# The persistent spin helix: a wrong attempt and its repair

## Beside the Hamiltonian

**Axes and signs.** Take $x\parallel[100]$, $y\parallel[010]$ and $z\parallel[001]$ in a [001] well of zinc-blende CdTe. Keep one parabolic conduction subband of mass $m$, with spin-orbit terms to first order in the in-plane $\mathbf k=-i\nabla$:

$$H=\frac{\hbar^2k^2}{2m}+V(\mathbf r)+H_{\rm so},\qquad H_{\rm so}=\alpha(\sigma_xk_y-\sigma_yk_x)+\beta(\sigma_xk_x-\sigma_yk_y).\tag{1}$$

The $\sigma_i$ are Pauli matrices, and the scattering potential $V$ is a spin-independent function of position. Equation (1) defines the signs of the Rashba coefficient $\alpha$ and the Dresselhaus coefficient $\beta$, both uniform. We seek the pattern of spin density $\mathbf P(\mathbf r)$ that does not decay when $\alpha=\beta>0$.

**The diagonals.** Let $\mathbf e_u=(1,1,0)/\sqrt2$ point along $[110]$ and $\mathbf e_v=(1,-1,0)/\sqrt2$ along $[1\bar10]$, with coordinates $u$ and $v$. Then $k_x=(k_u+k_v)/\sqrt2$ and $k_y=(k_u-k_v)/\sqrt2$, and likewise for $\boldsymbol\sigma$.

**What the invariants leave open.** An asymmetric well has the point group $C_{2v}$. Since $\mathbf k$ is polar and $\boldsymbol\sigma$ axial, the mirror $u\to-u$ reverses $k_u,\sigma_v,\sigma_z$, and the mirror $v\to-v$ reverses $k_v,\sigma_u,\sigma_z$. Of the six products $\sigma_ik_j$, two survive both mirrors: $\sigma_vk_u$ and $\sigma_uk_v$. Their coefficients are independent, so symmetry does not decide which one vanishes at $\alpha=\beta$.

## The attempt (wrong)

**The lines marked W are wrong.** Substitution turns the Dresselhaus term into $\beta(\sigma_uk_v+\sigma_vk_u)$. The Rashba term is $\alpha(\boldsymbol\sigma\times\mathbf k)\cdot\mathbf e_z$, which is invariant under rotations about $z$, so the attempt copies its form into the new axes:

$$\sigma_xk_y-\sigma_yk_x=\sigma_uk_v-\sigma_vk_u.\tag{W1}$$

Adding the two terms gives

$$H_{\rm so}=(\alpha+\beta)\,\sigma_uk_v+(\beta-\alpha)\,\sigma_vk_u,\tag{W2}$$

which is $2\alpha\sigma_uk_v$ at $\alpha=\beta$. The branches $\sigma_u=\pm1$ are then paraboloids displaced from each other by $Q=4m\alpha/\hbar^2$ along $\mathbf e_v$.

**The wrong answer.** The spin along $[110]$ is conserved, and the persistent helix runs along $[1\bar10]$:

$$\mathbf P\propto\mathbf e_z\cos Qv+\mathbf e_v\sin Qv.\tag{W3}$$

## The symptom

**One direction of $\mathbf k$ exposes it.** At $\alpha=\beta$, Eq. (1) factorises without any change of axes:

$$H_{\rm so}=\alpha(\sigma_x-\sigma_y)(k_x+k_y).\tag{2}$$

Along $[1\bar10]$ we have $k_x+k_y=0$, so the spin splitting vanishes on the very line where the attempt puts its largest value, $4\alpha k$. The supposed conservation law fails too: Eq. (2) gives $[H,\sigma_u]=4i\alpha k_u\sigma_z$.

**The pitch cannot expose it.** A quarter turn about $z$ followed by $z\to-z$, the operation $S_4$, sends $(k_x,k_y)\to(-k_y,k_x)$ and $(\sigma_x,\sigma_y)\to(\sigma_y,-\sigma_x)$. It preserves the Dresselhaus term and reverses the Rashba term, thereby turning the $H_{\rm so}$ of Eq. (1) into (W2). The attempt thus solves the well with reversed asymmetry, which has the same pitch and the same symmetry algebra.

## The faulty line

**It is (W1).** Because $\mathbf e_u\times\mathbf e_v=-\mathbf e_z$, the triple $(\mathbf e_u,\mathbf e_v,\mathbf e_z)$ is left-handed, and no rotation produces it from the cubic axes. Direct substitution gives

$$\sigma_xk_y-\sigma_yk_x=\tfrac12\big[(\sigma_u+\sigma_v)(k_u-k_v)-(\sigma_u-\sigma_v)(k_u+k_v)\big]=\sigma_vk_u-\sigma_uk_v.$$

Line (W1) has replaced $\alpha$ by $-\alpha$ at fixed $\beta$. This exchanges the coefficients of the two invariants, and with them $[110]$ and $[1\bar10]$.

## The mended derivation

**The field has one axis.** With the sign restored,

$$H_{\rm so}=(\alpha+\beta)\,\sigma_vk_u+(\beta-\alpha)\,\sigma_uk_v.\tag{3}$$

At $\alpha=\beta$ this is $2\alpha\sigma_vk_u$, in agreement with Eq. (2). For every $\mathbf k$ the spin-orbit field lies on the $[1\bar10]$ axis, and its strength is set by the momentum along $[110]$. The opposite assignment belongs to $\alpha=-\beta$.

**Right-handed spin axes.** Define $(s_1,s_2,s_3)=\tfrac12(\sigma_z,\sigma_u,-\sigma_v)$, so that $[s_1,s_2]=is_3$ and cyclically. Put $s^\pm=s_1\pm is_2$, and let "up" mean $s_3=+\tfrac12$, spin along $[\bar110]$. Then $H_{\rm so}=-4\alpha k_us_3$, and for $V=0$

$$E_{\uparrow,\downarrow}(\mathbf k)=\frac{\hbar^2k^2}{2m}\mp2\alpha k_u.$$

**The shift.** The difference

$$E_\uparrow(\mathbf k+Q\mathbf e_u)-E_\downarrow(\mathbf k)=(2k_u+Q)\left(\frac{\hbar^2Q}{2m}-2\alpha\right)$$

vanishes for all $\mathbf k$ when the last bracket does:

$$E_\downarrow(\mathbf k)=E_\uparrow(\mathbf k+Q\mathbf e_u),\qquad Q=\frac{4m\alpha}{\hbar^2}.\tag{4}$$

**Why scattering does no harm.** Completing the square, with $s_3^2=\tfrac14$, gives

$$H=\frac{\hbar^2}{2m}\left[(k_u-Qs_3)^2+k_v^2\right]+V-\frac{2m\alpha^2}{\hbar^2}.$$

The unitary operator $U=e^{iQus_3}$ obeys $Uk_uU^\dagger=k_u-Qs_3$ and commutes with $V(\mathbf r)$. Hence

$$H=UH_0U^\dagger,\qquad H_0=\frac{\hbar^2k^2}{2m}+V-\frac{2m\alpha^2}{\hbar^2}.\tag{5}$$

Since $H_0$ contains no spin, it commutes with each $s_i$. Therefore $H$ commutes with the transformed operators $Us^\pm U^\dagger$ and $Us_3U^\dagger$, which are

$$S_Q^\pm=e^{\pm iQu}s^\pm,\qquad S_0^z=s_3.$$

The superscript $z$ here labels the third spin axis, not the growth axis. A unitary transformation preserves commutators, so the three close an SU(2) algebra:

$$[S_0^z,S_Q^\pm]=\pm S_Q^\pm,\qquad[S_Q^+,S_Q^-]=2S_0^z.\tag{6}$$

For many electrons, sum the generators and multiply the operators $U$. Any spin-independent interaction that is a function of the positions commutes with this product, so the symmetry survives the Coulomb interaction as well.

**The helix.** The conserved Hermitian operator $S_Q^++S_Q^-=\sigma_z\cos Qu-\sigma_u\sin Qu$ measures the amplitude of the pattern

$$\mathbf P\propto\mathbf e_z\cos Qu-\mathbf e_u\sin Qu,\qquad\lambda=\frac{2\pi}{Q}=\frac{\pi\hbar^2}{2m\alpha}.\tag{7}$$

This helix of pitch $\lambda$ runs along $[110]$. Its persistence rests on the premises of Eq. (1) and on $\alpha=\beta$.

## The size of the error

**How fast the wrong helix decays.** Take degenerate, non-interacting electrons of sheet density $n_s$, with an isotropic elastic scattering time $\tau$. Write $k_F=\sqrt{2\pi n_s}$, $v_F=\hbar k_F/m$ and $\ell=v_F\tau$. In the diffusive limit ($k_F\ell\gg1$, $Q\ell\ll1$, times long compared with $\tau$), each spin component evolving under $H_0$ obeys the diffusion equation with $D=v_F^2\tau/2$.

By Eq. (5), the fields that diffuse in this way are $e^{iQu}(P_z+iP_u)$ and $P_v$. For $q\ell\ll1$, a Fourier component $e^{i\mathbf q\cdot\mathbf r}$ of $P_z+iP_u$, or of $P_v$, therefore decays at the respective rate

$$\Gamma_\perp=D\left[(q_u+Q)^2+q_v^2\right],\qquad\Gamma_v=Dq^2.\tag{8}$$

The true helix has $P_z+iP_u\propto e^{-iQu}$, so $\Gamma_\perp=0$. The pattern (W3) has $q_u=0$ and $q_v=\pm Q$, so its $P_z$ decays at $2DQ^2$ and its $P_v$ at $DQ^2$. A uniform $P_z$ decays at $DQ^2$: the wrong modulation halves the lifetime that it was meant to make infinite.

**Numbers for a model of the CdTe well.** Assume $m=$ 0.1 $m_e$, $\alpha=\beta=$ 0.2 meV nm, $n_s=$ 3 × 10¹¹ cm⁻² and $\tau=$ 0.5 ps. The results belong to this model and are not measured properties of CdTe. They are $Q=$ 1.05 µm⁻¹ and $D=$ 63.2 cm²/s, with $k_F\ell=$ 10.9 and $Q\ell=$ 0.083.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Direction of the helix | $[1\bar10]$ | $[110]$ |
| Axis of the conserved uniform spin | $[110]$ | $[1\bar10]$ |
| Pitch | 5.98 µm | 5.98 µm |
| Splitting at $k=k_F$ along $[110]$ | 0 | 0.110 meV |
| Splitting at $k=k_F$ along $[1\bar10]$ | 0.110 meV | 0 |
| Lifetime of $P_z$ in (W3) | infinite | 71.8 ps |
| Lifetime of $P_v$ in (W3) | infinite | 144 ps |

The attempt has the right pitch and misses the direction by a right angle. After 200 ps, a pattern prepared according to (W3) retains 6.2% of its $P_z$ amplitude and 25% of its $P_v$ amplitude, while the helix of Eq. (7) retains its full amplitude.

The decay rates of Eq. (8) are plotted against the wave number $q$ along each diagonal, for $D=$ 63.2 cm²/s and $Q=$ 1.05 µm⁻¹. Along $[110]$, $\Gamma_\perp$ falls to zero at $q=-Q$, the true helix, whereas $\Gamma_v$ vanishes only for a uniform spin. Along $[1\bar10]$, $\Gamma_\perp$ never drops below $DQ^2=$ 6.96 ns⁻¹, and at the wave numbers $q=\pm Q$ of (W3) it is twice as large.

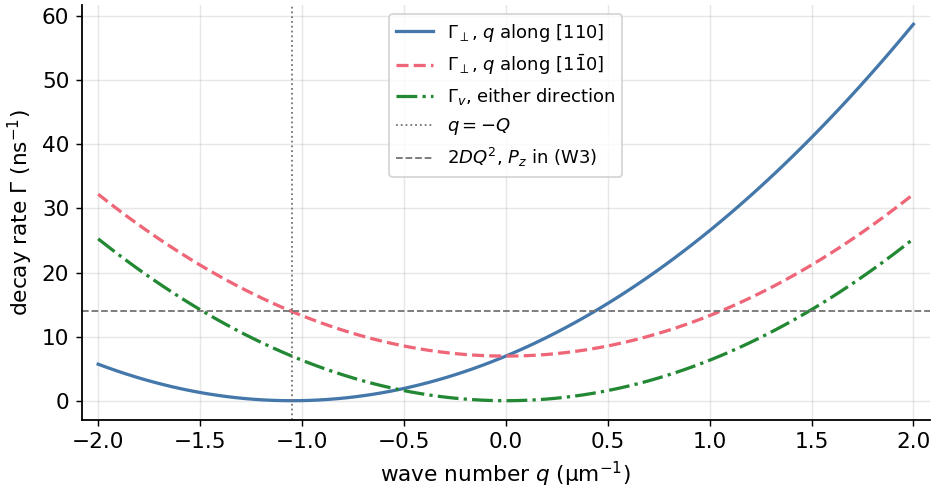

